Dear colleague,

One tracer-gas reading on a sealed cavity can belong to two different leaks: a fine one that took up little gas and kept most of it, or a coarser one that took up more and lost most of it. Below I derive the reading as a function of leak size, prove that it has a single maximum, and find both leak sizes for any reading below that maximum. A second reading then decides between them.

PREMISES AND CONVENTIONS

The model is a package with a rigid cavity of volume U, closed by an anodic or glass-frit bond that contains a leak.

(a) The tracer is an ideal gas, and the cavity and its surroundings share one constant temperature. Amounts of gas are counted as pressure times volume, so a flow has the unit Pa m³/s.

(b) The leak consists of one or more paths, each narrow compared with the mean free path throughout the test. The flow is then free-molecular: the net tracer flow equals a constant conductance C times the difference in tracer partial pressure, whatever other gases are present. Gas stored in the leak itself is neglected.

(c) The cavity starts without tracer. Tracer enters and leaves through the leak alone, and no surface takes it up or releases it.

(d) The package is exposed to a constant tracer partial pressure P for a time T_b. Afterwards the tracer partial pressure outside is zero, both during the delay t and during the reading. The delay runs from the end of exposure to the reading.

(e) The reading Q is the momentary tracer flow out of the cavity.

I measure leak size by C, or equally by the exchange rate k = C/U, which has the unit 1/s. Since U is fixed, a larger k means a larger leak. All of U, P, T_b, t and k are positive.

STEP 1: FILLING

Let p(s) be the tracer pressure in the cavity at time s after exposure begins. The amount inside is U p, so the balance of tracer reads

U dp/ds = C (P − p), or dp/ds = k (P − p).

Multiply by exp(ks) and collect the terms in p:

d/ds [p exp(ks)] = k P exp(ks).

Integrate from 0 to T_b with p(0) = 0:

p(T_b) exp(k T_b) = P [exp(k T_b) − 1],

p(T_b) = P [1 − exp(−k T_b)].

STEP 2: DELAY AND READING

With no tracer outside, the balance becomes dp/ds = −k p. Over the delay t the pressure therefore falls by the factor exp(−kt). The outward flow at that moment is C p = k U p, which gives

Q(k) = U P k [1 − exp(−k T_b)] exp(−kt).   (1)

The bracket is the filled fraction, which grows with k. The last factor is the retained fraction, which falls with k.

STEP 3: ONE MAXIMUM, HENCE TWO LEAK SIZES

Take the logarithm of (1) and differentiate with respect to k:

d(ln Q)/dk = 1/k + T_b/[exp(k T_b) − 1] − t.   (2)

The first two terms both decrease strictly as k grows. Their sum runs from infinity at k → 0 to zero at k → ∞. It therefore equals t at exactly one rate, which I call k_m. Below k_m the slope of Q is positive, and above k_m it is negative.

Equation (1) also shows that Q tends to zero at both ends, k → 0 and k → ∞. So Q rises continuously from zero to Q_m = Q(k_m) and then falls continuously back towards zero. Each reading with 0 < Q < Q_m is met once on the rising side, at k₁ < k_m, and once on the falling side, at k₂ > k_m. A reading equal to Q_m has the single solution k_m, and a reading above Q_m has none within the premises.

This has a consequence for acceptance limits. If a package passes whenever its reading lies below some limit smaller than Q_m, then the test passes every leak below the k₁ of that limit, and also every leak above its k₂.

STEP 4: THE MAXIMUM FOR A SHORT EXPOSURE

For k T_b ≪ 1 the bracket in (1) becomes k T_b to leading order, and

Q(k) ≈ S(k) = U P T_b k² exp(−kt).   (3)

Its derivative is

dS/dk = U P T_b k (2 − kt) exp(−kt),

which is positive for k < 2/t and negative for k > 2/t. The maximum of S lies at k = 2/t and has the value

S_m = 4 U P T_b/(e² t²),   (4)

where e is the base of natural logarithms. At this rate k T_b = 2 T_b/t, so the condition k T_b ≪ 1 at the maximum means that the exposure is short compared with the delay.

STEP 5: BOUNDS WITHOUT THE SHORT-EXPOSURE CONDITION

Two inequalities tie the full formula (1) to the short one. First, 1 − exp(−y) < y for y > 0, because the left side is the integral of exp(−u) from 0 to y and the integrand is below 1 for u > 0. Second,

1 − exp(−y) = 2 exp(−y/2) sinh(y/2) > y exp(−y/2),

because sinh z > z for z > 0. Set y = k T_b and insert both into (1):

U P T_b k² exp[−k(t + T_b/2)] < Q(k) < U P T_b k² exp(−kt).   (5)

The left side has the form of S with t replaced by t + T_b/2, so its maximum follows from (4) by the same replacement. Since (5) holds at every k, the maxima are ordered in the same way:

4 U P T_b/[e² (t + T_b/2)²] < Q_m < 4 U P T_b/(e² t²).   (6)

The ratio of the two bounds is [1 + T_b/(2t)]², which tends to 1 as T_b/t → 0. This proves (4) as the short-exposure limit of the full maximum.

The position of the maximum can be enclosed too. The middle term of (2) is below 1/k, because exp(y) − 1 > y. It can also be written as

T_b/[exp(k T_b) − 1] = (T_b/2) [coth(k T_b/2) − 1].

For z > 0 one has z coth z > 1, because z cosh z − sinh z vanishes at z = 0 and has the positive derivative z sinh z. The middle term is therefore above 1/k − T_b/2. At k_m the first two terms of (2) add up to t, so

2/k_m − T_b/2 < t < 2/k_m,

2/(t + T_b/2) < k_m < 2/t.   (7)

The right-hand inequality in (5) also orders the solutions. At k₁ and at k₂ the full formula equals the reading, so S lies above the reading there. S exceeds the reading strictly between its own two solutions and nowhere else. Hence k₁ and k₂ both lie between the two solutions of the short formula: that formula puts the fine leak too low and the coarse leak too high.

STEP 6: DECIDING BETWEEN THE TWO

Keep the package free of outside tracer and read it again a time D after the first reading. In (1) the delay t becomes t + D and nothing else changes, so

Q′/Q = exp(−kD), or k = ln(Q/Q′)/D.   (8)

Neither U, P nor T_b enters this ratio. Since k₁ < k_m < k₂, a ratio above exp(−k_m D) selects the fine leak, and a ratio below it selects the coarse one.

NUMERICAL ILLUSTRATION

Take a package with U = 10 mm³, exposed to tracer at an absolute pressure of 3 bar for 1 h and read after a delay of 12 h. Let the made-up reading be 10⁻⁹ Pa m³/s.

For the calculation use the pure number x = kt. Multiplying (1) by t/(UP) gives

x [1 − exp(−x T_b/t)] exp(−x) = Q t/(UP).   (9)

Here T_b/t = 0.0833 and the right side is 0.0144.

The maximum comes first. The short formula (4) gives 3.13 × 10⁻⁹ Pa m³/s, and the lower bound in (6) is 2.89 × 10⁻⁹ Pa m³/s. Setting (2) to zero numerically gives k_m = 0.160 per hour and Q_m = 2.89 × 10⁻⁹ Pa m³/s, between the two bounds. The reading lies below Q_m, so there are two leaks to find.

Step 3 is illustrated by the plot of Q(k) from (1), with U = 10 mm³, P = 3 bar, T_b = 1 h and t = 12 h held fixed. The curve rises to a single maximum and then falls, so the horizontal line at the measured reading meets it twice: at k₁ on the rising side and at k₂ on the falling side.

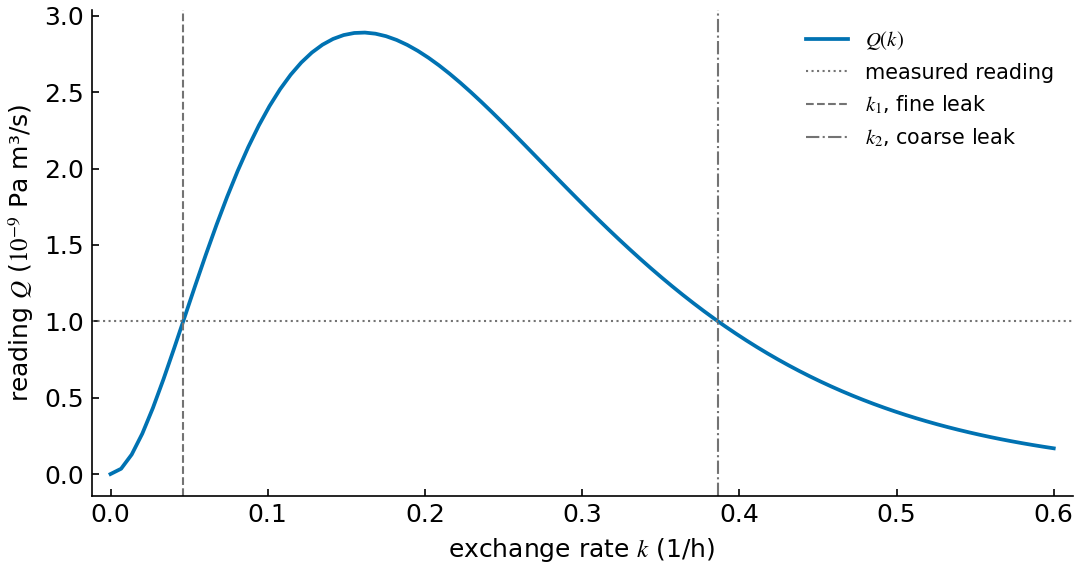

Solving (9) on either side of the maximum gives:

Fine leak: k₁ = 0.0462 per hour, C₁ = 1.28 × 10⁻⁴ mm³/s. It filled to 4.52 percent of P and retained 57.4 percent of that at the reading.

Coarse leak: k₂ = 0.386 per hour, C₂ = 0.00107 mm³/s. It filled to 32.0 percent of P and retained 0.969 percent of that at the reading.

The two conductances differ by a factor of 8.35, yet both produce the same reading. The short formula (3) would give 0.0455 and 0.413 per hour, which enclose the two solutions as Step 5 requires. Its coarse value is too high by 6.92 percent.

Now plan a second reading 12 h after the first. By (8), the fine leak would then read 5.74 × 10⁻¹⁰ Pa m³/s and the coarse leak 9.69 × 10⁻¹² Pa m³/s. The dividing value, Q exp(−k_m D), is 1.46 × 10⁻¹⁰ Pa m³/s: a second reading above it identifies the fine leak, and one below it the coarse leak.